# The quarter-point element and the crack-tip strain singularity

A quadratic isoparametric element interpolates position and displacement with the same polynomials of a reference coordinate. This section shows that, when the midside node is placed one quarter of the element length from a crack tip, the displacement becomes a combination of $1$, $\sqrt r$ and $r$, where $r$ is the distance from the tip. The strain then contains the $r^{-1/2}$ singularity of linear elasticity. We derive the elastic field first, then the line element and the plane element, and finally a formula for the stress intensity factor.

## Premises and conventions

1. The body is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$, where $-1<\nu<1/2$. The problem is static, with linearised strains, in plane strain and without body forces. Tension is positive.
2. The crack is straight and sharp, and its faces carry no traction. The tip is at the origin of polar coordinates $(r,\theta)$, with $x=r\cos\theta$ and $y=r\sin\theta$. The faces are $\theta=\pm\pi$, and the ligament ahead of the tip is $\theta=0$.
3. The load is symmetric about the crack plane (mode I), and the strain energy in a bounded neighbourhood of the tip is finite.
4. The elements are quadratic and isoparametric. The two crack faces share the tip node and have separate nodes elsewhere.

We use the abbreviations

$$
\mu=\frac{E}{2(1+\nu)},\qquad \kappa=3-4\nu,\qquad E'=\frac{E}{1-\nu^2}.
$$

## The field to be reproduced

Under premise 1 the in-plane stresses follow from a biharmonic Airy function $\Phi$:

$$
\sigma_{rr}=\frac1r\frac{\partial\Phi}{\partial r}+\frac1{r^2}\frac{\partial^2\Phi}{\partial\theta^2},\qquad
\sigma_{\theta\theta}=\frac{\partial^2\Phi}{\partial r^2},\qquad
\sigma_{r\theta}=-\frac{\partial}{\partial r}\left(\frac1r\frac{\partial\Phi}{\partial\theta}\right).
$$

Consider the separable biharmonic functions that are even in $\theta$, as premise 3 requires:

$$
\Phi=r^{\lambda+1}\left[c_1\cos(\lambda+1)\theta+c_2\cos(\lambda-1)\theta\right].
$$

Their stresses and strains scale as $r^{\lambda-1}$ and their displacements as $r^\lambda$. The energy near the tip is proportional to $\int r^{2\lambda-2}\,r\,dr$, which converges at $r=0$ for $\lambda>0$. On the faces, $\sigma_{\theta\theta}=0$ and $\sigma_{r\theta}=0$ require the bracket and its derivative to vanish at $\theta=\pm\pi$:

$$
(c_1+c_2)\cos\lambda\pi=0,\qquad \left[(\lambda+1)c_1+(\lambda-1)c_2\right]\sin\lambda\pi=0 .
$$

The determinant of this system is $-\sin2\pi\lambda$, so the admissible exponents are $\lambda=\tfrac12,1,\tfrac32,\dots$ Their superposition is the Williams expansion,

$$
\mathbf u(r,\theta)=\mathbf u_{\rm tip}+r^{1/2}\,\mathbf g_1(\theta)+r\,\mathbf g_2(\theta)+O(r^{3/2}). \tag{1}
$$

For $\lambda=\tfrac12$ the face conditions give $c_2=3c_1$. We define the stress intensity factor $K$ by $\sigma_{\theta\theta}\to K/\sqrt{2\pi r}$ on the ligament as $r\to0$, which fixes $c_1=K/(3\sqrt{2\pi})$. Hooke's law in plane strain reads

$$
2\mu\,\varepsilon_{rr}=(1-\nu)\sigma_{rr}-\nu\sigma_{\theta\theta},\qquad
2\mu\,\varepsilon_{\theta\theta}=(1-\nu)\sigma_{\theta\theta}-\nu\sigma_{rr},\qquad
2\mu\,\varepsilon_{r\theta}=\sigma_{r\theta}.
$$

Integrating these strains, with the rigid motion removed, gives the displacement of the leading term:

$$
\begin{aligned}
u_r&=\frac{K}{4\mu}\sqrt{\frac r{2\pi}}\left[(2\kappa-1)\cos\frac\theta2-\cos\frac{3\theta}2\right],\\
u_\theta&=\frac{K}{4\mu}\sqrt{\frac r{2\pi}}\left[-(2\kappa+1)\sin\frac\theta2+\sin\frac{3\theta}2\right].
\end{aligned}
$$

Two consequences are needed below. On the ligament the leading radial strain is

$$
\varepsilon_{rr}=\frac{\partial u_r}{\partial r}=\frac{(1+\nu)(1-2\nu)}{E}\,\frac{K}{\sqrt{2\pi r}}. \tag{2}
$$

Behind the tip the crack opening is $\delta(r)=u_\theta(r,-\pi)-u_\theta(r,\pi)$. The terms with integer $\lambda$ have Airy functions that are polynomials in $x$ and $y$, so their displacements agree on the two faces and add nothing to $\delta$. With $(\kappa+1)/\mu=8/E'$, the half-integer terms give

$$
\delta(r)=\beta_1r^{1/2}+\beta_3r^{3/2}+O(r^{5/2}),\qquad \beta_1=\frac{8K}{E'\sqrt{2\pi}}, \tag{3}
$$

where $\beta_3$ depends on the shape of the body and on the load.

A polynomial in $r$ has a bounded derivative on a finite interval. An element whose displacement is a polynomial in $r$ therefore cannot reproduce the divergence in (2), whatever its size.

## The quadratic line element

### Shape functions

Take an element of length $L$ along a ray from the tip. Its reference coordinate $s$ runs from $-1$ to $1$, and nodes 1, 2 and 3 lie at $s=-1$, $0$ and $1$. The quadratic polynomials that equal one at their own node and zero at the other two are

$$
N_1=\tfrac12s(s-1),\qquad N_2=1-s^2,\qquad N_3=\tfrac12s(s+1).
$$

Their sum is one. By premise 4 they interpolate both the position and any component $u$ of the displacement:

$$
r(s)=\sum_{i=1}^3N_i(s)\,r_i,\qquad u(s)=\sum_{i=1}^3N_i(s)\,u_i .
$$

It is convenient to measure the reference coordinate from the tip, with $t=(1+s)/2$ and $0\le t\le1$. Substituting $s=2t-1$ gives

$$
N_1=1-3t+2t^2,\qquad N_2=4t-4t^2,\qquad N_3=-t+2t^2 .
$$

Collecting powers of $t$, we find

$$
u=A+Bt+Ct^2, \tag{4}
$$

with

$$
A=u_1,\qquad B=-3u_1+4u_2-u_3,\qquad C=2u_1-4u_2+2u_3. \tag{5}
$$

Equations (4) and (5) do not involve the positions of the nodes. Those positions enter through the relation between $t$ and $r$.

### The map and its Jacobian

Put node 1 at the tip, node 3 at the far end, and node 2 at a fraction $p$ of the length: $r_1=0$, $r_2=pL$, $r_3=L$. Writing $\rho=r/L$ and applying (4) and (5) to the position gives

$$
\rho=(4p-1)\,t+2(1-2p)\,t^2. \tag{6}
$$

The Jacobian of this map is

$$
J=\frac{dr}{dt}=L\left[(4p-1)+4(1-2p)\,t\right].
$$

It is linear in $t$, with end values $J(0)=(4p-1)L$ and $J(1)=(3-4p)L$. The map is one-to-one when $J$ does not change sign inside the element, so the admissible positions of node 2 are

$$
\tfrac14\le p\le\tfrac34 .
$$

For $p<1/4$ the Jacobian is negative at the tip, and the element folds back to negative $r$.

Let $\varepsilon_h=du/dr$ denote the derivative of the interpolated displacement. It is the radial normal strain when $u$ is the radial component. By the chain rule,

$$
\varepsilon_h=\frac{du/dt}{dr/dt}=\frac{B+2Ct}{J(t)}. \tag{7}
$$

The numerator is bounded for finite nodal displacements. An unbounded strain at the tip therefore requires $J(0)=0$, and this condition has the single solution

$$
p=\tfrac14 .
$$

### The quarter-point position

With $p=1/4$ the linear term of (6) vanishes and the coefficient of $t^2$ equals one. Thus

$$
r=Lt^2=\frac L4(1+s)^2,\qquad s=2\sqrt{\frac rL}-1, \tag{8}
$$

where the positive root is taken because $t\ge0$. Substituting $t=\sqrt{r/L}$ into (4) gives

$$
\boxed{\,u(r)=A+B\sqrt{\frac rL}+C\,\frac rL\,} \tag{9}
$$

The Jacobian is now $J=2Lt=2\sqrt{Lr}$, and (7) becomes

$$
\boxed{\,\varepsilon_h(r)=\frac{B}{2\sqrt{Lr}}+\frac CL\,} \tag{10}
$$

The strain is the sum of an $r^{-1/2}$ term and a constant. The exponent comes from the geometry: $r$ has a double zero in $t$ at the tip, so $J$ vanishes as $\sqrt r$. The amplitude comes from the nodal displacements, through $B$.

The three functions in (9) are the first three radial functions of (1). The relation (5) between $(u_1,u_2,u_3)$ and $(A,B,C)$ is invertible, since a quadratic in $t$ is fixed by its values at three points. Any combination of $1$, $\sqrt r$ and $r$ is therefore reproduced throughout the element by its three nodal values.

In particular, take a translation $u_0$ plus a uniform strain $\varepsilon_0$. The nodal values are $u_0$, $u_0+\varepsilon_0L/4$ and $u_0+\varepsilon_0L$, and (5) gives

$$
A=u_0,\qquad B=0,\qquad C=\varepsilon_0L .
$$

Equation (10) returns $\varepsilon_h=\varepsilon_0$, so the shifted node introduces no singularity into a uniform field. For nodal values taken from the leading crack-tip term on the ligament, comparison of (10) with (2) gives instead

$$
B=\frac{2(1+\nu)(1-2\nu)}{E}\,K\sqrt{\frac L{2\pi}},\qquad C=0. \tag{11}
$$

### Other positions of the node

For any admissible $p$, squaring the Jacobian and using (6) eliminates $t$:

$$
J=L\sqrt{(4p-1)^2+8(1-2p)\,\rho}\, .
$$

For $p>1/4$ the tip strain has the finite value $B/[(4p-1)L]$. If the node misses the quarter point by a fraction $q$ of the length, so that $p=1/4+q$ with $0<q<1/4$, the two terms under the root are equal at

$$
\rho_c=\frac{4q^2}{1-4q}.
$$

The Jacobian varies as $\sqrt\rho$ for $\rho\gg\rho_c$ and tends to a constant for $\rho\ll\rho_c$. A small misplacement thus cuts off the singularity at a distance of second order in $q$. At the midpoint, $p=1/2$, the map is $t=\rho$ and the strain is linear in $r$:

$$
\varepsilon_h=\frac1L\left(B+2C\,\frac rL\right). \tag{12}
$$

## The plane element

The line element describes a single ray. To cover the neighbourhood of the tip, we surround it with six-node triangles and show that (9) holds on every ray inside each of them.

Let a triangle of area $\Omega>0$ have its vertex $O$ at the tip and its other vertices, in anticlockwise order, at $\mathbf x_P$ and $\mathbf x_Q$. Place the side nodes $S$ and $T$ at the quarter points of the radial sides, and the side node $M$ at the middle of the outer side:

$$
\mathbf x_S=\tfrac14\mathbf x_P,\qquad \mathbf x_T=\tfrac14\mathbf x_Q,\qquad \mathbf x_M=\tfrac12(\mathbf x_P+\mathbf x_Q).
$$

In the area coordinates $\zeta_O,\zeta_P,\zeta_Q$ of the reference triangle, which sum to one, the vertex shape functions are $N_i=\zeta_i(2\zeta_i-1)$. The side functions are $N_S=4\zeta_O\zeta_P$, $N_T=4\zeta_O\zeta_Q$ and $N_M=4\zeta_P\zeta_Q$.

In the interpolated position, the coefficient of $\mathbf x_P$ is

$$
N_P+\tfrac14N_S+\tfrac12N_M=\zeta_P\,(2\zeta_P-1+\zeta_O+2\zeta_Q)=\zeta_P\,(\zeta_P+\zeta_Q),
$$

and by symmetry that of $\mathbf x_Q$ is $\zeta_Q(\zeta_P+\zeta_Q)$. Introduce coordinates $t$ and $\eta$, both between 0 and 1, by

$$
\zeta_O=1-t,\qquad \zeta_P=t(1-\eta),\qquad \zeta_Q=t\eta .
$$

The map becomes

$$
\mathbf x=t^2\,\mathbf e(\eta),\qquad \mathbf e(\eta)=(1-\eta)\,\mathbf x_P+\eta\,\mathbf x_Q .
$$

A line of constant $\eta$ is a straight ray from the tip, of length $|\mathbf e|$. The fractional distance along it is $\rho=r/|\mathbf e|=t^2$, which is (8) with $L$ replaced by $|\mathbf e|$.

Inserting the same coordinates into the interpolated displacement and collecting powers of $t=\sqrt\rho$ gives

$$
\mathbf u=\mathbf u_O+\sqrt\rho\;\mathbf B(\eta)+\rho\,\mathbf C(\eta),
$$

where

$$
\begin{aligned}
\mathbf B&=-3\mathbf u_O+(1-\eta)(4\mathbf u_S-\mathbf u_P)+\eta\,(4\mathbf u_T-\mathbf u_Q),\\
\mathbf C&=2\mathbf u_O+2(1-\eta)^2\mathbf u_P+2\eta^2\mathbf u_Q-4(1-\eta)\mathbf u_S-4\eta\,\mathbf u_T+4\eta(1-\eta)\mathbf u_M .
\end{aligned}
$$

To obtain all strain components, let $\mathsf H$ be the displacement gradient, $H_{ij}=\partial u_i/\partial x_j$, and put $\mathbf d=\mathbf x_Q-\mathbf x_P$. Since $\partial\mathbf x/\partial\rho=\mathbf e$ and $\partial\mathbf x/\partial\eta=\rho\,\mathbf d$, the chain rule gives

$$
\mathsf H\,\mathbf e=\frac{\mathbf B}{2\sqrt\rho}+\mathbf C,\qquad
\mathsf H\,\mathbf d=\frac{1}{\sqrt\rho}\frac{d\mathbf B}{d\eta}+\frac{d\mathbf C}{d\eta}.
$$

The matrix with columns $\mathbf e$ and $\mathbf d$ has determinant $2\Omega$ for every $\eta$, so these two equations determine $\mathsf H$. It has the form

$$
\mathsf H=\rho^{-1/2}\,\mathsf H_1(\eta)+\mathsf H_0(\eta),
$$

with bounded matrices $\mathsf H_1$ and $\mathsf H_0$. The strain is the symmetric part of $\mathsf H$ and has the radial form (10) on every ray.

The energy density is quadratic in the strain and grows no faster than $1/\rho$. The area element is $2\Omega\,\rho\,d\rho\,d\eta$, so the integrand of the energy is bounded. The element has finite stiffness and satisfies premise 3.

On each side of the triangle the displacement depends on the three nodes of that side alone. Neighbouring quarter-point triangles therefore join continuously along their radial sides. On the outer side, $t=1$, the position is linear in $\eta$ and the displacement is quadratic, so the triangle also joins continuously to a quadratic element with unshifted nodes.

## The stress intensity factor from the nodes

Let each crack face carry a quarter-point side of length $L$. The opening is the difference between the displacements of the two faces and so has the form (9). It vanishes at the shared tip node. Denoting its values at $L/4$ and $L$ by $\delta_2$ and $\delta_3$, we obtain from (5)

$$
\delta_h(r)=(4\delta_2-\delta_3)\sqrt{\frac rL}+(2\delta_3-4\delta_2)\,\frac rL .
$$

Equating the coefficient of $\sqrt r$ to that in (3) defines the element's estimate of $K$:

$$
K_h=\frac{E'}{8}\sqrt{\frac{2\pi}{L}}\;(4\delta_2-\delta_3). \tag{13}
$$

To find its interpolation error, suppose that the nodal openings equal those of the elastic solution. A term $\beta_nr^{n/2}$ contributes $\beta_nL^{n/2}(2^{2-n}-1)$ to $4\delta_2-\delta_3$. The factor in brackets is $1$ for $n=1$ and $-1/2$ for $n=3$. Hence

$$
\frac{K_h}{K}=1-\frac{\beta_3}{2\beta_1}\,L+O(L^2). \tag{14}
$$

Under this supposition $K_h$ tends to $K$ as the element shrinks. The exponent of the singularity is correct at every $L$, and the error of its amplitude is of first order in $L$ when $\beta_3\ne0$.

## Illustration: a crack in porous SiCOH below a bump

We model the porous SiCOH dielectric below a solder bump as an unbounded homogeneous medium that obeys premises 1 to 3, with assumed effective constants $E=$ 8 GPa and $\nu=$ 0.25. It contains a crack parallel to the chip surface, of assumed half-length $a=$ 100 nm, occupying $-2a\le x\le0$. The pull of the bump is represented by an assumed uniform remote tension $\sigma=$ 40 MPa normal to the crack. All the numbers below belong to this model.

For a crack in an unbounded body under such a uniaxial tension, the Westergaard solution gives the ligament stresses and the opening:

$$
\sigma_{\theta\theta}=\frac{\sigma\,(a+r)}{\sqrt{r(2a+r)}},\qquad
\sigma_{rr}=\sigma_{\theta\theta}-\sigma,\qquad
\delta=\frac{4\sigma}{E'}\sqrt{r(2a-r)} .
$$

The limit $r\to0$ gives $K=\sigma\sqrt{\pi a}$, which is 0.0224 MPa m$^{1/2}$. Hooke's law gives the radial strain on the ligament, and integration from the tip gives the radial displacement relative to the tip:

$$
\varepsilon_{rr}=\frac{(1+\nu)\sigma}{E}\left[\frac{(1-2\nu)(a+r)}{\sqrt{r(2a+r)}}-(1-\nu)\right], \tag{15}
$$

$$
u_r=\frac{(1+\nu)\sigma}{E}\left[(1-2\nu)\sqrt{r(2a+r)}-(1-\nu)\,r\right]. \tag{16}
$$

We choose elements of length $L=$ 25 nm and assign them the nodal values of this solution, so that the differences found below are interpolation errors.

**Strain ahead of the tip.** The quarter-point node lies at 6.25 nm. Equation (16) gives $u_1=0$, $u_2=$ 0.08290 nm and $u_3=$ 0.1172 nm. From (5), $B=$ 0.214 nm and $C=$ −0.0972 nm. For an element with its node at the midpoint, $u_2=$ 0.1025 nm, which gives $B=$ 0.293 nm and $C=$ −0.175 nm. The resulting strains are as follows.

| $r$ (nm) | Elastic solution (15), % | Quarter-point element (10), % | Midpoint element (12), % |
|---|---|---|---|
| 0.25 | 3.96 | 3.90 | 1.16 |
| 1 | 1.76 | 1.76 | 1.11 |
| 4 | 0.669 | 0.683 | 0.946 |
| 16 | 0.148 | 0.147 | 0.272 |

The largest relative error of the quarter-point element at these four distances is 2.1 %. At the smallest distance the midpoint element gives less than one third of the elastic strain, and at the tip it reaches the finite value 1.17 %. For the quarter-point element, dividing its $B$ by the value in (11) gives the limiting ratio

$$
\lim_{r\to0}\frac{\varepsilon_h}{\varepsilon_{rr}}=2\sqrt{1+\frac{L}{8a}}-\sqrt{1+\frac{L}{2a}},
$$

which equals 0.970. The same limit for the midpoint element is zero.

The distance $r$ from the tip runs along the horizontal axis of the logarithmic plot, which compares the three radial strains on the ligament for $L=$ 25 nm, $a=$ 100 nm and $\sigma=$ 40 MPa, with the elastic constants assumed above. The quarter-point element stays close to the elastic solution over the whole range shown and shares its slope of $-1/2$ near the tip. The midpoint element overestimates the strain at the larger distances and levels off at 1.17 % as $r$ decreases.

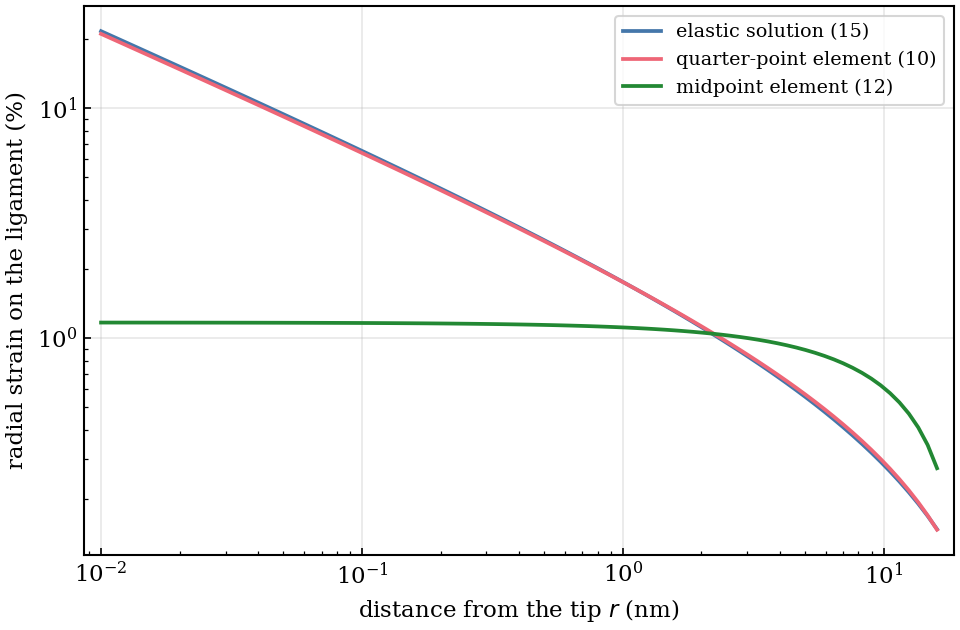

**Stress intensity factor.** The nodal openings are $\delta_2=$ 0.6525 nm and $\delta_3=$ 1.240 nm, and $E'=$ 8.53 GPa. Equation (13) gives $K_h=$ 0.0232 MPa m$^{1/2}$. Inserting the closed form of the opening into (13) gives

$$
\frac{K_h}{K}=2\sqrt{1-\frac{L}{8a}}-\sqrt{1-\frac{L}{2a}}=1+\frac{L}{8a}+O\!\left(\frac{L^2}{a^2}\right),
$$

in agreement with (14), because this crack has $\beta_3/\beta_1=-1/(4a)$. The estimate exceeds $K$ by 3.31 %, compared with 3.12 % from the first-order term. Elements of length 12.5 nm and 6.25 nm reduce the excess to 1.61 % and 0.792 %, so each halving of the element about halves the error. The ratio $K_h/K$ depends on $L/a$ alone and is independent of the elastic constants assumed for the dielectric and of the load assumed for the bump.